Convexity of posynomial gate sizing

Transistor widths enter the delay of a circuit both as conductances and as capacitive loads. This tutorial proves that, for posynomial delays and posynomial upper limits on area, minimising the largest path delay is a convex problem in the logarithms of the widths. Every local minimum is then global. The proof also yields a test by which a proposed sizing can be certified as optimal.

1. Premises and conventions

The circuit has n adjustable widths w₁, …, wₙ, all positive. Each wᵢ stands for the width divided by a fixed reference length, so that its natural logarithm is defined. A posynomial is a finite sum

f(w) = Σₖ cₖ w₁^(aₖ₁) w₂^(aₖ₂) ⋯ wₙ^(aₖₙ), with every cₖ > 0.

The exponents aₖᵢ may be any real numbers. Write aₖ for the vector of exponents of term k.

The premises are these.

(a) Every gate delay is a posynomial in the widths.
(b) A path delay Tₚ is the sum of the gate delays along path p, and there are finitely many paths.
(c) The limits have the form gⱼ(w) ≤ Bⱼ, with gⱼ a posynomial and Bⱼ a positive constant.

The problem is to minimise Φ = maxₚ Tₚ subject to the limits in (c).

Total width, Σᵢ αᵢwᵢ with positive αᵢ, is a posynomial, so an upper limit on it has the form (c). A smallest allowed width w_min also fits, because wᵢ ≥ w_min is the same as w_min/wᵢ ≤ 1.

Sums of posynomials are posynomials, since joining two lists of positive terms gives another such list. Products are posynomials too, since multiplying two terms multiplies their positive coefficients and adds their exponents. By the first property every path delay Tₚ is a posynomial.

2. Why the Elmore model satisfies premise (a)

Take a chain of n constant resistors that starts at ground. Resistor Rⱼ joins node j − 1 to node j, node 0 is ground, and a constant capacitor Cₖ > 0 joins node k to ground. All nodes 1 to n start at voltage V₀ and discharge through the chain.

The network is passive and every node has a resistive connection to ground, so all voltages decay to zero. All the charge stored at nodes j, j + 1, …, n must leave through resistor Rⱼ. That charge is V₀ Σ_{k≥j} Cₖ. Integrating Ohm's law for this resistor over time gives

∫₀^∞ (Vⱼ − Vⱼ₋₁) dt = Rⱼ V₀ Σ_{k≥j} Cₖ.

Add these equations for j = 1 to n. The voltages on the left telescope to Vₙ, because V₀ at the ground node is replaced by zero in the first equation. Dividing by the initial voltage gives the Elmore time

t_E = ∫₀^∞ (Vₙ / initial voltage) dt = Σⱼ Rⱼ Σ_{k≥j} Cₖ.

This time is taken as the gate delay. For charging from zero through the same chain, the difference between final and present voltage obeys the same equations, so the formula is unchanged.

Now let each transistor have resistance Rⱼ = rⱼ/wⱼ with rⱼ > 0, and let each capacitance be Cₖ = Cₖ₀ + Σᵢ cₖᵢwᵢ with nonnegative coefficients. Then

RⱼCₖ = rⱼCₖ₀/wⱼ + Σᵢ rⱼcₖᵢ wᵢ/wⱼ.

Terms with zero coefficient are dropped, and those left have positive coefficients. Hence t_E is a posynomial. A fixed driver resistance merely replaces rⱼ/wⱼ by a positive constant and leaves this conclusion intact.

3. The change to logarithmic widths

A posynomial need not be convex in the widths themselves. For f = v/u, the second derivatives are

f_uu = 2v/u³, f_vv = 0, f_uv = −1/u².

The determinant of the Hessian is f_uu f_vv − f_uv² = −1/u⁴. It is negative, so the Hessian has one negative eigenvalue and f is not convex.

Set xᵢ = ln wᵢ, or wᵢ = exp(xᵢ). Each product of powers turns into one exponential:

f(exp x) = Σₖ cₖ exp(aₖ·x).

Here exp x denotes the vector of the exponentials exp(xᵢ). Differentiate twice along any direction z:

zᵀ(∇²f)z = Σₖ cₖ (aₖ·z)² exp(aₖ·x) ≥ 0.

Every term is nonnegative because cₖ is positive. Therefore f(exp x) is convex on all of ℝⁿ. This applies to every Tₚ and every gⱼ.

The logarithm of the posynomial is convex as well. Let F(x) = ln f(exp x) and define the weights

pₖ = cₖ exp(aₖ·x) / f(exp x).

They are positive and add to 1. One differentiation along z gives Σₖ pₖ(aₖ·z), which is the weighted mean M of the numbers aₖ·z. A second differentiation gives

zᵀ(∇²F)z = Σₖ pₖ(aₖ·z)² − M² = Σₖ pₖ(aₖ·z − M)² ≥ 0.

The result is a variance and hence nonnegative. In terms of widths, take two sizings w and w′ and form the interpolated sizing with widths wᵢ^(1−θ) w′ᵢ^θ, where 0 ≤ θ ≤ 1. Convexity of F says that any posynomial delay of the interpolated sizing is at most T(w)^(1−θ) T(w′)^θ.

4. The optimisation problem is convex

Take two feasible points x and y and a number θ between 0 and 1. Write z = (1 − θ)x + θy.

For the limits, convexity gives

gⱼ(exp z) ≤ (1 − θ)gⱼ(exp x) + θgⱼ(exp y) ≤ Bⱼ.

The point z is therefore feasible, and the feasible set is convex.

For the objective, every path p satisfies

Tₚ(exp z) ≤ (1 − θ)Tₚ(exp x) + θTₚ(exp y) ≤ (1 − θ)Φ(x) + θΦ(y).

The right-hand side does not depend on p. Taking the largest left-hand side gives

Φ(z) ≤ (1 − θ)Φ(x) + θΦ(y).

So Φ is convex, even at points where the slowest path changes and Φ has a kink. The problem minimises a convex function over a convex set.

5. Every local minimum is global

Let x* be a local minimum of Φ among feasible points. Suppose some feasible y had Φ(y) < Φ(x*). For every θ with 0 < θ ≤ 1, the point (1 − θ)x* + θy is feasible, and

Φ((1 − θ)x* + θy) ≤ (1 − θ)Φ(x*) + θΦ(y) < Φ(x*).

As θ tends to zero, these points come arbitrarily close to x*. Each has a smaller objective than x*, which contradicts local minimality. Hence no such y exists, and x* is a global minimum.

The statement carries back to the widths. The maps x = ln w and w = exp x are continuous and inverse to each other, so they turn neighbourhoods into neighbourhoods. A local minimum in w is a local minimum in x, and therefore global.

Uniqueness follows from one further condition. Suppose that, for each path, the exponent vectors of its delay span ℝⁿ. For any z ≠ 0, at least one product aₖ·z is then nonzero, so the second derivative of Tₚ along z is strictly positive. Each Tₚ is strictly convex in x, and so is the maximum of finitely many of them. Two different minimisers would have a feasible midpoint with a smaller objective, which is impossible. There is then at most one minimiser.

6. A certificate for a proposed sizing

Choose path weights λₚ ≥ 0 that add to 1 and prices μⱼ ≥ 0 for the limits. Define

L(x) = Σₚ λₚTₚ(exp x) + Σⱼ μⱼ[gⱼ(exp x) − Bⱼ].

L is convex and differentiable. For any x* and y, convexity gives

[L(x* + θ(y − x*)) − L(x*)]/θ ≤ L(y) − L(x*).

Letting θ tend to zero from above gives ∇L(x*)·(y − x*) ≤ L(y) − L(x*). If ∇L(x*) = 0, then L(y) ≥ L(x*) for every y.

Suppose also that x* is feasible, that λₚ is nonzero only for paths with Tₚ = Φ(x*), and that μⱼ is nonzero only for limits met with equality. Then L(x*) = Φ(x*). For every feasible y,

Φ(y) ≥ Σₚ λₚTₚ(exp y) ≥ L(y) ≥ L(x*) = Φ(x*).

The first step holds because a weighted mean cannot exceed the maximum. The second holds because the limit terms in L are nonpositive at a feasible point. The sizing x* is thus certified as a global minimum.

7. Illustration: a domino multiplexer

Consider a model domino multiplexer with N = 8 identical branches on one dynamic node. Each branch has two series n-channel transistors: a data transistor of width u next to ground, and a select transistor of width v next to the dynamic node. There is no clocked foot transistor, and all inputs are low during precharge. During evaluation one select input rises, the data input of that branch rises, and the precharge device is off. Keeper current is set to zero.

A transistor of width w has resistance r/w, with assumed r = 4000 Ω µm. Each source or drain adds capacitance c_d per width, and each gate adds c_g per width. The assumed values are c_d = 0.6 fF/µm and c_g = 1 fF/µm. The assumed fixed capacitance on the dynamic node is C_L = 10 fF.

The node between the two transistors carries c_d(u + v). The dynamic node carries C_L + Nc_dv, because the unselected branches are cut off at their select transistors. With both nodes initially at the supply voltage, the Elmore time of the active branch is

D = (r/u)c_d(u + v) + (r/u + r/v)(C_L + Nc_dv).

Expanding and collecting terms gives

D = P(1 + v/u) + Q(1/u + 1/v), where P = (N + 1)rc_d and Q = rC_L.

The data driver has assumed resistance R_d = 4000 Ω and drives one data gate. The select driver has assumed resistance R_s = 1500 Ω and drives the corresponding gates in b = 4 identical bit slices. Both paths are budgeted with the full branch time D:

T_data = αu + D, where α = R_dc_g
T_select = βv + D, where β = bR_sc_g.

The total series-transistor width in one slice is limited to N(u + v) ≤ A, with A = 16 µm. Per branch this is u + v ≤ W = A/N = 2 µm. Both delays and the limit are posynomials, so the theorem applies.

The inputs give α = 4 ps/µm, β = 6 ps/µm, P = 21.6 ps and Q = 40 ps µm.

Try a sizing with equal path delays and the full width used. The conditions αu = βv and u + v = W give

u* = βW/(α + β) = 1.20 µm
v* = αW/(α + β) = 0.800 µm.

To certify it, give the data path weight λ, the select path weight 1 − λ, and the width limit u + v ≤ W price μ. A derivative with respect to ln u is u times the derivative with respect to u, and likewise for v. Since u and v are positive, ∇L = 0 is equivalent to

λα − Pv/u² − Q/u² + μ = 0
(1 − λ)β + P/u − Q/v² + μ = 0.

Subtract the second equation from the first and use u + v = W. This gives

λ = [β + PW/u² + Q(1/u² − 1/v²)]/(α + β).

The first equation then gives

μ = (Pv + Q)/u² − λα.

At u*, v* the values are λ = 0.128 and μ = 39.3 ps/µm. The weight lies between 0 and 1 and the price is positive. Both paths have equal delay and the width limit is met with equality, so every condition of the certificate holds. The smallest possible maximum delay in this model is

T* = αu* + D(u*, v*) = 124.1 ps.

The minimiser is unique. Each path delay contains terms proportional to 1/u and 1/v, whose exponent vectors (−1, 0) and (0, −1) span the plane.

Two other sizings with the same total width give the following delays.

Equal widths, u = v = 1 µm: T_data = 127.2 ps, T_select = 129.2 ps.
Exchanged widths, u = v* and v = u*: T_data = 140.5 ps, T_select = 144.5 ps.

Both have a larger maximum delay than T*.

Data transistor width u is varied in the plot of the two path delays, with the total width held at u + v = 2 µm and all other parameters as above. The select path is the slower one to the left of u* = 1.20 µm and the data path to the right. The larger of the two delays falls up to the crossing and rises beyond it, so its minimum is the kink at u*.

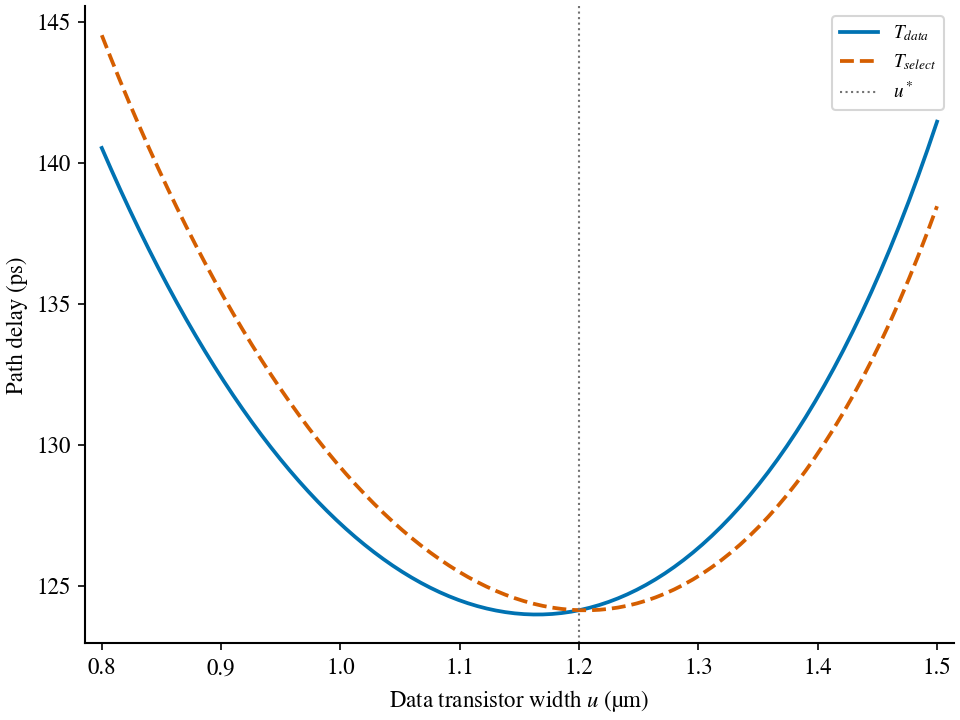

The price μ also bounds the benefit of more width. Let the limit per branch rise from W to W + δ. Any sizing allowed by the new limit satisfies

max(T_data, T_select) ≥ L − μ(u + v − W) ≥ T* − μδ.

For δ = 0.1 µm, the lower bound is 120.2 ps. The balanced formulas with W + δ in place of W give an allowed sizing with maximum delay 120.4 ps. The optimum for the wider limit therefore lies between these two values.